\paragraph{A warning at the outset.}
The first calculation below is wrong, and so is its answer, a Kirkendall void yield of $3f/16$ for Cu$_3$Sn. The yield is $Y=w/h$, where $w$ is the void volume per unit area of the joint and $h$ is the thickness of the layer, both zero at time $t=0$. The constant $f$, with $0<f\le 1$, is the fraction of the excess vacancies that condense into voids; the rest are annihilated at sinks.

\paragraph{What ``growing alone'' presupposes.}
A planar layer of Cu$_3$Sn grows at constant temperature $T$ and pressure between pure Cu and pure Sn, with no other compound and no mutual solubility. The coordinate $z$ runs from Cu to Sn. Every atom in the three phases, and every vacancy, occupies the volume $\Omega$. The compound has constant tracer diffusivities $D_{\mathrm{Cu}}$ and $D_{\mathrm{Sn}}$. Its range of composition is taken to be vanishingly narrow, so that the atom fractions are $N_{\mathrm{Cu}}=3/4$ and $N_{\mathrm{Sn}}=1/4$ while the chemical potentials vary across it. Both faces are in local equilibrium. Voids are not counted in $h$ and are assumed not to obstruct diffusion.

\paragraph{Why one driving force serves both species.}
We adopt Darken's premises: the vacancies are at equilibrium in the flux law, and each species responds to its own chemical potential $\mu_i$ with the mobility $D_i/k_BT$, without cross terms. The intrinsic fluxes, counted in atoms per area and time relative to the lattice planes of the compound, are
\begin{equation}
J_i=-\frac{N_iD_i}{\Omega k_BT}\,\frac{\partial\mu_i}{\partial z}.
\label{eq:flux}
\end{equation}
The Gibbs--Duhem relation $N_{\mathrm{Cu}}\,d\mu_{\mathrm{Cu}}+N_{\mathrm{Sn}}\,d\mu_{\mathrm{Sn}}=0$ turns Eq.~\eqref{eq:flux} into
\begin{equation}
J_{\mathrm{Cu}}=D_{\mathrm{Cu}}G,\qquad
J_{\mathrm{Sn}}=-D_{\mathrm{Sn}}G,\qquad
G=-\frac{N_{\mathrm{Cu}}}{\Omega k_BT}\,\frac{\partial\mu_{\mathrm{Cu}}}{\partial z}.
\label{eq:intrinsic}
\end{equation}

\paragraph{Where the interdiffusion flux comes from.}
In a frame in which the lattice moves with velocity $v$, the fluxes are $J_i+N_iv/\Omega$. The volume-fixed frame is the one in which they sum to zero, which requires $v=-\Omega(J_{\mathrm{Cu}}+J_{\mathrm{Sn}})$. The Cu flux in that frame is the interdiffusion flux,
\begin{equation}
\tilde J=J_{\mathrm{Cu}}+\frac{N_{\mathrm{Cu}}v}{\Omega}
=\left(N_{\mathrm{Sn}}D_{\mathrm{Cu}}+N_{\mathrm{Cu}}D_{\mathrm{Sn}}\right)G,
\label{eq:inter}
\end{equation}
and the Sn flux is $-\tilde J$. At fixed composition neither species accumulates, so $\tilde J$, and with it $G$, is uniform across the layer. Let $\mu_i=0$ in the pure metals and let $-g<0$ be the Gibbs energy of formation per atom of compound. Then $N_{\mathrm{Cu}}\mu_{\mathrm{Cu}}$ falls from $0$ at the Cu face to $-g$ at the Sn face, and $G=g/(\Omega k_BTh)>0$.

\paragraph{Why the atom fractions stand in the denominators.}
A Cu atom that reaches the Sn face binds Sn from the adjoining metal and adds $1/N_{\mathrm{Cu}}$ atoms to the layer. An Sn atom that reaches the Cu face adds $1/N_{\mathrm{Sn}}$ atoms. Atoms that set out from a face are replaced from the pure metal there. Hence
\begin{equation}
\frac{dh}{dt}
=\Omega G\left(\frac{D_{\mathrm{Cu}}}{N_{\mathrm{Cu}}}+\frac{D_{\mathrm{Sn}}}{N_{\mathrm{Sn}}}\right)
=\frac{\Omega\tilde J}{N_{\mathrm{Cu}}N_{\mathrm{Sn}}}.
\label{eq:growth}
\end{equation}

\paragraph{The attempt (wrong).}
The false argument runs as follows: atoms move by exchanging places with vacancies, and $\tilde J$ is the flux that builds the layer, so vacancies reach the Cu side at the rate $\tilde J$. It leads to
\begin{equation}
\frac{dw}{dt}=f\Omega\tilde J\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
Division by Eq.~\eqref{eq:growth} and integration from $h=0$ give
\begin{equation}
Y_{\mathrm{wrong}}=fN_{\mathrm{Cu}}N_{\mathrm{Sn}}=\frac{3f}{16}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\paragraph{The symptom.}
Both diffusivities have cancelled. Set $D_{\mathrm{Cu}}=D_{\mathrm{Sn}}$: by Eq.~\eqref{eq:intrinsic}, each Cu atom crossing a lattice plane is matched by an Sn atom crossing the other way. No sites are emptied and the yield must vanish, yet Eq.~\eqref{eq:wrong} still gives $3f/16$. It gives the same value for $D_{\mathrm{Cu}}=0$, where the Cu side receives atoms across the layer and sends none back.

\paragraph{The faulty line.}
Equation~\eqref{eq:faulty} is at fault; Eqs.~\eqref{eq:flux} to \eqref{eq:growth} stand. The flux $\tilde J$ is defined in a frame where an opposite Sn flux balances it by construction, so it measures the exchange of Cu for Sn. It is a weighted \emph{sum} of the magnitudes of the intrinsic fluxes. The emptying of sites is governed by their \emph{difference}.

\paragraph{The mended derivation.}
Each atomic jump across a lattice plane sends a vacancy the other way. The vacancy flux $J_V$ therefore obeys $J_{\mathrm{Cu}}+J_{\mathrm{Sn}}+J_V=0$, or
\begin{equation}
J_V=-\left(D_{\mathrm{Cu}}-D_{\mathrm{Sn}}\right)G.
\label{eq:vacancy}
\end{equation}
This flux is uniform, so it deposits no vacancies inside the layer. For $D_{\mathrm{Cu}}>D_{\mathrm{Sn}}$ it is negative: vacancies are created at the Sn face and delivered to the Cu face. The replacement for Eq.~\eqref{eq:faulty} is
\begin{equation}
\frac{dw}{dt}=-f\Omega J_V=f\Omega\left(D_{\mathrm{Cu}}-D_{\mathrm{Sn}}\right)G.
\label{eq:mended}
\end{equation}
On division by Eq.~\eqref{eq:growth}, $\Omega G$ cancels and $dw/dh$ is constant. Under the stated premises, and for $D_{\mathrm{Cu}}\ge D_{\mathrm{Sn}}$,
\begin{equation}
Y=\frac{w}{h}
=f\,\frac{D_{\mathrm{Cu}}-D_{\mathrm{Sn}}}{D_{\mathrm{Cu}}/N_{\mathrm{Cu}}+D_{\mathrm{Sn}}/N_{\mathrm{Sn}}}.
\label{eq:yield}
\end{equation}
This vanishes for equal diffusivities, as required. Since $G\propto 1/h$, both $h$ and $w$ grow as $\sqrt t$, and their ratio contains neither $t$ nor $g$.

\paragraph{Why the Cu consumed at the Cu face adds no voids.}
Each arriving Sn atom takes three atoms from the Cu metal, but builds four atoms of compound at the same face. The metal thus loses $J_{\mathrm{Cu}}+3|J_{\mathrm{Sn}}|$ atoms per area and time while the compound there gains $4|J_{\mathrm{Sn}}|$. The deficit is $J_{\mathrm{Cu}}-|J_{\mathrm{Sn}}|=-J_V$, which Eq.~\eqref{eq:mended} has already counted.

\paragraph{Why there is a ceiling.}
With $r=D_{\mathrm{Sn}}/D_{\mathrm{Cu}}$ between $0$ and $1$, Eq.~\eqref{eq:yield} gives
\begin{equation}
Y=\frac{3f}{4}\,\frac{1-r}{1+3r},\qquad
\frac{dY}{dr}=-\frac{3f}{(1+3r)^2}<0.
\label{eq:ratio}
\end{equation}
The yield is therefore largest for immobile Sn, $r=0$, where
\begin{equation}
Y_{\max}=fN_{\mathrm{Cu}}=\frac{3f}{4}.
\label{eq:ceiling}
\end{equation}
A direct count confirms this value. With Sn immobile, each new formula unit adds $4\Omega$ to the layer and requires three Cu atoms to cross it. They leave three vacancies, which supply the void volume $3f\Omega$.

\paragraph{The size of the error for immobile Sn.}
At $D_{\mathrm{Sn}}=0$ vacancies arrive at the rate $J_{\mathrm{Cu}}$, and the lattice drifts at $v=-\Omega J_{\mathrm{Cu}}$. In Eq.~\eqref{eq:inter} this drift subtracts $N_{\mathrm{Cu}}J_{\mathrm{Cu}}$ and leaves $\tilde J=N_{\mathrm{Sn}}J_{\mathrm{Cu}}$. Consequently
\begin{equation}
\left.\frac{Y_{\mathrm{wrong}}}{Y}\right|_{r=0}=N_{\mathrm{Sn}}=\frac14 .
\label{eq:error}
\end{equation}
The attempt misses three quarters of the void volume. Take a model joint with an assumed $f=0.1$ and a layer 800 nm thick. Its yield is 0.0750, and its void volume per area is 60 nm. The attempt gives a yield of 0.0187 and 15 nm, which is 45 nm too little.

\paragraph{The same error read backwards.}
If Eq.~\eqref{eq:wrong} is used to infer $f$ from the void volume at $r=0$, it returns four times the true fraction: 0.400 in the model joint. For any true $f$ above $1/4$ it returns a fraction above one, meaning that more vacancies would condense than were delivered.

\paragraph{Why a check at one ratio can miss the slip.}
For $0\le r<1$, Eqs.~\eqref{eq:wrong} and \eqref{eq:ratio} give
\begin{equation}
\frac{Y_{\mathrm{wrong}}}{Y}=\frac{1+3r}{4(1-r)}.
\label{eq:general}
\end{equation}
This quotient rises steadily from $1/4$, passes through one at $r=3/7$ and diverges as $r\to1$. The attempt thus underestimates the voids for $r<3/7$, agrees with Eq.~\eqref{eq:yield} at $r=3/7$, and overestimates them for $3/7<r<1$.

The ratio $r=D_{\mathrm{Sn}}/D_{\mathrm{Cu}}$ runs from immobile Sn to equal diffusivities in the figure, which shows both yields divided by $f$ at the fixed composition $N_{\mathrm{Cu}}=3/4$. The mended yield falls from its ceiling $3f/4$ at $r=0$ to zero at $r=1$, while the attempt stays at $3f/16$ throughout. The curves cross only at $r=3/7$, so a check made near that ratio alone would not expose the error.

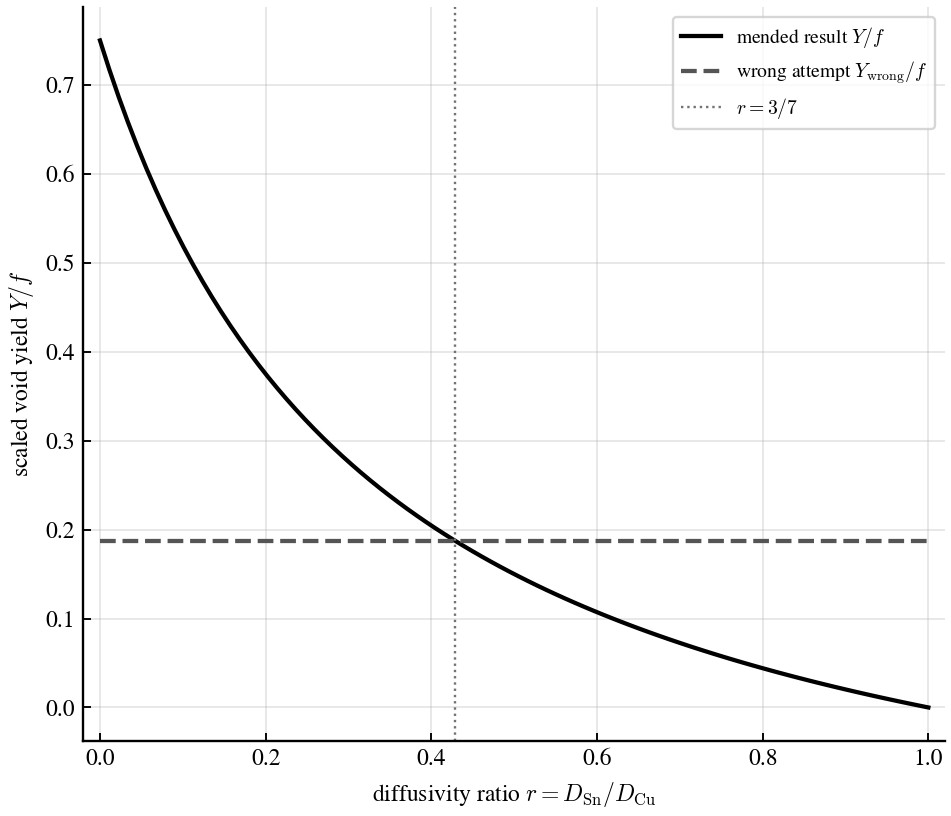

